# Charge collected from a muon track in a planar CdTe sensor

## Problem

A relativistic muon crosses a CdTe sensor of thickness $d=$ 1 mm at right angles to its electrodes. The bias is $V=$ 500 V. The model sensor has these properties:

- The electrodes are wide parallel plates at fixed potentials, and the field $E=V/d$ is uniform.
- The muon creates electron–hole pairs with uniform line density $n$, assumed to be 1.5 × 10⁵ pairs per mm.
- Carriers move by drift alone. The assumed mobility–lifetime products are $(\mu\tau)_e=$ 2 × 10⁻⁴ cm²/V and $(\mu\tau)_h=$ 2 × 10⁻⁵ cm²/V.
- Trapped carriers stay trapped, and the signal is integrated until every carrier has been trapped or has reached an electrode.

(a) Derive the mean collected fraction $\eta$ of the generated charge $Q_0=e\,n\,d$, where $e$ is the elementary charge.

(b) Calculate $\eta$ and the magnitude $Q$ of the collected charge.

(c) Find the bias at which $\eta=$ 0.9.

## Solution

**(a) Collected fraction**

Let the cathode be at $x=0$ and the anode at $x=d$. A carrier with drift speed $\mu E$ and lifetime $\tau$ has trapping length $L=\mu\tau E$ and survives a path $s$ with probability $e^{-s/L}$.

By the Shockley–Ramo theorem, a charge $e$ moving through $ds$ between the plates induces a charge of magnitude $e\,ds/d$. Electrons and holes have opposite charges and move in opposite directions, so their contributions add.

From a pair created at $x$, the electron can travel $d-x$ and the hole $x$. The mean induced charge, in units of $e$, is

$$
\begin{aligned}
q(x)&=\frac1d\int_0^{d-x}e^{-s/L_e}ds+\frac1d\int_0^{x}e^{-s/L_h}ds\\
&=\frac{L_e}{d}\left[1-e^{-(d-x)/L_e}\right]+\frac{L_h}{d}\left[1-e^{-x/L_h}\right].
\end{aligned}
$$

Uniform ionisation gives every depth equal weight, so $\eta=\frac1d\int_0^d q(x)\,dx$:

$$
\eta=\sum_{i=e,h}\frac{L_i}{d}\left[1-\frac{L_i}{d}\left(1-e^{-d/L_i}\right)\right].
$$

With $u_i=d/L_i$, each term is

$$
g(u)=\frac1u\left[1-\frac{1-e^{-u}}{u}\right]=\int_0^1(1-y)\,e^{-uy}\,dy .
$$

Without trapping, $u\to0$ and each term tends to $1/2$, so $\eta\to1$.

**(b) Fraction and charge**

The field is $E=V/d=$ 5000 V/cm. The trapping lengths are

- $L_e=$ (2 × 10⁻⁴ cm²/V)(5000 V/cm) = 10 mm
- $L_h=$ (2 × 10⁻⁵ cm²/V)(5000 V/cm) = 1 mm

| Carrier | $u=d/L$ | $g(u)$ |
|---|---|---|
| electrons | 0.100 | 0.484 |
| holes | 1 | 0.368 |

The sum is $\eta=$ 0.852. The generated charge is

$Q_0=$ (1.60 × 10⁻¹⁹ C)(1.5 × 10⁵ mm⁻¹)(1 mm) = 2.40 × 10⁻¹⁴ C,

and the collected charge is $Q=\eta Q_0=$ **2.05 × 10⁻¹⁴ C**.

**(c) Required bias**

Since $L_i=(\mu\tau)_iV/d$,

$$
u_i=\frac{d^2}{(\mu\tau)_i\,V}.
$$

Raising the bias by a factor $k$ divides both $u_i$ by $k$. The condition is therefore

$$
g(u_e/k)+g(u_h/k)=\eta_{\text{target}},
$$

with $\eta_{\text{target}}=$ 0.9. The integral form shows that $g$ falls as $u$ grows, so the left side rises with $k$ and the root is unique. Numerical solution gives $k=$ 1.60, and the required bias is

$kV=$ (1.60)(500 V) = **800 V**.

The values in (b) and (c) belong to the model with the assumed parameters.

The electron contribution levels off near its limit of 1/2 within a few hundred volts, while the hole contribution is still climbing at the required bias. The curves show both contributions and their sum $\eta$ against the bias, for $d=$ 1 mm and the assumed mobility–lifetime products. The marked lines cross on the curve of $\eta$ at 0.9 and 800 V, and the last part of the rise to this point comes mainly from the holes.

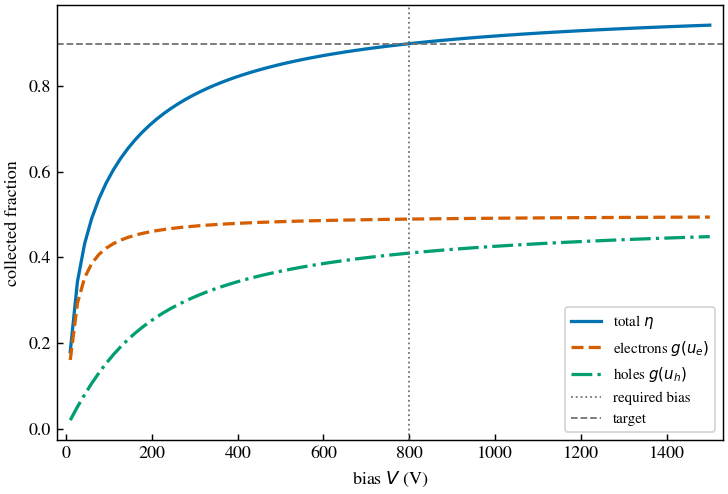

